# Margin comments on the clamped double well of ScAlN

**Premises and signs.** The film is a single domain with its $c$ axis, and its polarisation $P$, along the normal. The reference state is the nonpolar hexagonal phase, whose basal mirror plane makes $P=0$ and the free energy even in $P$. Tensile stress and strain are positive, and strains are measured from the reference lattice. The macroscopic field in the film is zero in equilibrium, interface energies are left out, and elasticity is linear with constant coefficients.

At zero stress the free energy per volume is $\alpha P^2+\beta P^4$, without prefactors $1/2$ and $1/4$, and $\beta>0$. The electrostriction coefficient $Q_{31}$ is defined by the in-plane strain $\varepsilon_1=\varepsilon_2=Q_{31}P^2$ of the stress-free crystal. The substrate is thick enough to impose its in-plane lattice parameter whatever the value of $P$. The film's top surface is free, so $\sigma_3=0$, and shear stresses vanish.

## Comment 1: the stress depends on the polarisation

**Problem 1.** The substrate imposes $\varepsilon_1=\varepsilon_2=\varepsilon_m$. Find the in-plane stress as a function of $P$.

**Solution.** With stress as the independent variable, the free energy is

$$G=\alpha P^2+\beta P^4-\tfrac12 s_{11}(\sigma_1^2+\sigma_2^2)-s_{12}\sigma_1\sigma_2-Q_{31}(\sigma_1+\sigma_2)P^2 .$$

The strains follow from $\varepsilon_i=-\partial G/\partial\sigma_i$:

$$\varepsilon_1=s_{11}\sigma_1+s_{12}\sigma_2+Q_{31}P^2,\qquad \varepsilon_2=s_{12}\sigma_1+s_{11}\sigma_2+Q_{31}P^2 .$$

Their difference is $(s_{11}-s_{12})(\sigma_1-\sigma_2)=0$. Elastic stability requires $s_{11}-s_{12}>0$, so $\sigma_1=\sigma_2=\sigma$. With $S=s_{11}+s_{12}$, which stability also makes positive,

$$\sigma=\frac{\varepsilon_m-Q_{31}P^2}{S}.$$

Clamping fixes the in-plane strain, while for $Q_{31}\neq0$ the stress changes with $P^2$ during switching.

## Comment 2: the Legendre term carries the misfit

**Problem 2.** Find the function of $P$ whose minima are the equilibrium states of the clamped film.

**Solution.** The differential of $G$ is $dG=E\,dP-\varepsilon_1d\sigma_1-\varepsilon_2d\sigma_2$. At fixed strain the stress varies with $P$, so a stationary point of $G$ along that path need not have $E=0$. The transform $F=G+\varepsilon_1\sigma_1+\varepsilon_2\sigma_2$ has

$$dF=E\,dP+\sigma_1d\varepsilon_1+\sigma_2d\varepsilon_2 ,$$

which reduces to $E\,dP$ under clamping. Hence $F$ is the function to minimise. For equal biaxial stress,

$$F=\alpha P^2+\beta P^4-S\sigma^2-2Q_{31}\sigma P^2+2\sigma\,(S\sigma+Q_{31}P^2)=\alpha P^2+\beta P^4+S\sigma^2 .$$

Inserting the stress from Problem 1 gives

$$F=\alpha P^2+\beta P^4+\frac{(\varepsilon_m-Q_{31}P^2)^2}{S}=\frac{\varepsilon_m^2}{S}+\alpha'P^2+\beta'P^4,$$

$$\boxed{\alpha'=\alpha-\frac{2Q_{31}\varepsilon_m}{s_{11}+s_{12}},\qquad \beta'=\beta+\frac{Q_{31}^2}{s_{11}+s_{12}}}$$

If the stress is inserted into $G$ without the transform, the result is

$$G=-\frac{\varepsilon_m^2}{S}+\alpha P^2+\beta'P^4 .$$

The quartic coefficient comes out right, but the misfit has vanished from the quadratic one. A correct $\beta'$ is therefore no check on the choice of potential.

## Comment 3: the compliance sum in terms of stiffnesses

**Problem 3.** Express $1/(s_{11}+s_{12})$ through the stiffnesses $C_{ij}$.

**Solution.** Let $u$ be the elastic part of the in-plane strain, $u=\varepsilon_m-Q_{31}P^2$, and $w$ the elastic part of the strain along $c$. The free surface requires

$$\sigma_3=2C_{13}u+C_{33}w=0,\qquad w=-\frac{2C_{13}}{C_{33}}\,u .$$

The in-plane stress is then

$$\sigma=(C_{11}+C_{12})u+C_{13}w=\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)u .$$

Comparison with $\sigma=u/S$ gives

$$\frac{1}{s_{11}+s_{12}}=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\equiv M .$$

The last term expresses the freedom of the film to relax along $c$. The electrostrictive strain along $c$ does not appear in $F$, because it is conjugate to $\sigma_3=0$.

## Comment 4: position and depth of the wells

**Problem 4.** For $\alpha'<0$, find the minima of $F$ and the barrier between them for uniform switching through $P=0$.

**Solution.** The condition $dF/dP=2P(\alpha'+2\beta'P^2)=0$ has the nonzero roots $\pm P'$ with

$$P'^2=-\frac{\alpha'}{2\beta'} .$$

There the second derivative is $2\alpha'+12\beta'P'^2=-4\alpha'>0$, while at $P=0$ it is $2\alpha'<0$. The barrier per volume is

$$\Delta F=F(0)-F(P')=\frac{\alpha'^2}{4\beta'}=\beta'P'^4 .$$

The stress-free crystal with $\alpha<0$ obeys the same formulas without primes on the coefficients. Its polarisation $P_s$ satisfies $P_s^2=-\alpha/(2\beta)$, and its barrier is $\beta P_s^4$.

## Comment 5: two misfits with different zeros

**Problem 5.** Let $a_h$ be the in-plane lattice parameter of the nonpolar phase and $a_p$ that of the stress-free polar film. The misfit to the polar film is $f=(a_{\rm GaN}-a_p)/a_p$. Find $\varepsilon_m$ and the change in polarisation.

**Solution.** The strain in $F$ is measured from $a_h$, and $a_p=a_h(1+Q_{31}P_s^2)$. The length ratios multiply:

$$1+\varepsilon_m=\frac{a_{\rm GaN}}{a_h}=(1+f)(1+Q_{31}P_s^2).$$

Thus $\varepsilon_m=Q_{31}P_s^2+\delta$ with $\delta=f(1+Q_{31}P_s^2)$. Substituting this and $\alpha=-2\beta P_s^2$ into $\alpha'$ gives

$$-\alpha'=2\beta'P_s^2+\frac{2Q_{31}\delta}{S},\qquad P'^2=P_s^2+\frac{Q_{31}\,\delta}{S\beta+Q_{31}^2}.$$

Two consequences follow.

- **Matched film, $f=0$.** The polarisation stays at $P_s$, but the barrier becomes $\beta'P_s^4=\beta P_s^4+(Q_{31}P_s^2)^2/S$. The added term is the elastic energy of the nonpolar state held at the lattice parameter $a_p$.
- **Compressed film, $f<0$, with $Q_{31}<0$.** Since $1+Q_{31}P_s^2=a_p/a_h$ is positive, so is the product $Q_{31}\delta$, and the polarisation rises above $P_s$.

## Comment 6: ScAlN coherent on GaN

**Problem 6.** Apply the result to a model ScAlN film, coherent on $c$-plane GaN, with the assumed parameters below. Compare its double well with that of the stress-free film.

| Assumed parameter | Value | Unit |
|---|---|---|
| $\alpha$ | -1.5 × 10⁹ | J m C⁻² |
| $\beta$ | 5 × 10⁸ | J m⁵ C⁻⁴ |
| $Q_{31}$ | −0.02 | m⁴ C⁻² |
| $C_{11}$ | 300 | GPa |
| $C_{12}$ | 150 | GPa |
| $C_{13}$ | 130 | GPa |
| $C_{33}$ | 200 | GPa |
| $f$ | −1 | % |

**Solution.** The stiffnesses belong to the film. The substrate enters through its lattice parameter, and hence through $f$. Problem 3 gives $M=$ 281 GPa.

The stress-free film has $P_s=$ 1.22 C/m². Problem 5 then gives $\varepsilon_m=$ −3.97 %, and the boxed result yields

- $\alpha'=$ −1.95 × 10⁹ J m C⁻²,
- $\beta'=$ 6.12 × 10⁸ J m⁵ C⁻⁴.

The wells follow from Problem 4:

| State of the model film | Polarisation (C/m²) | Barrier (J/m³) |
|---|---|---|
| stress-free | 1.22 | 1.12 × 10⁹ |
| clamped, $f=0$ | 1.22 | 1.38 × 10⁹ |
| clamped on GaN | 1.26 | 1.55 × 10⁹ |

The substrate raises the barrier by 37.4 %. The step from the first row to the second is larger than the step from the second to the third. In this model, more of the increase comes from holding the lattice fixed during switching than from the compression $f$.

Problem 6's comparison of the double wells is plotted as the free energy per volume against $P$, measured from its value at $P=0$ in each state, with the assumed coefficients and stiffnesses held fixed and $f=$ −1 % for the film on GaN. Clamping at $f=0$ deepens the wells without moving their minima. The compression on GaN deepens them further and shifts the minima outwards.

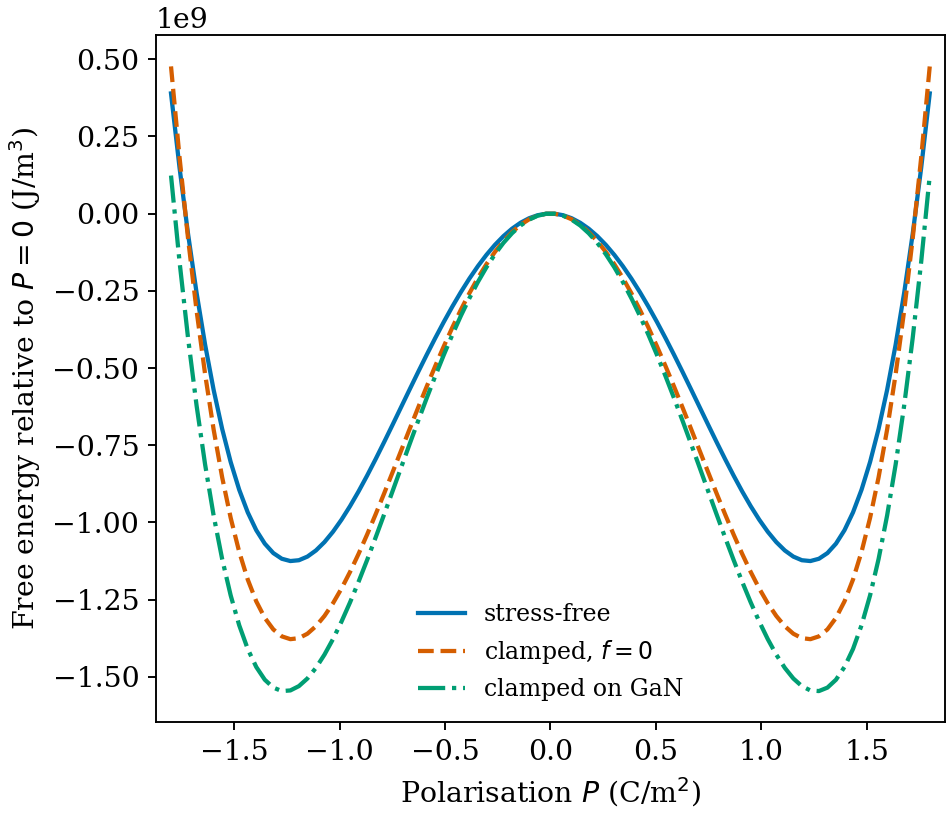

The zero of misfit decides even the sign of the polarisation change. Putting $f$ in place of $\varepsilon_m$ in $\alpha'$ would give 1.15 C/m², a value below $P_s$. With the strain measured from the nonpolar phase, the polarisation is 1.26 C/m², which lies above $P_s$.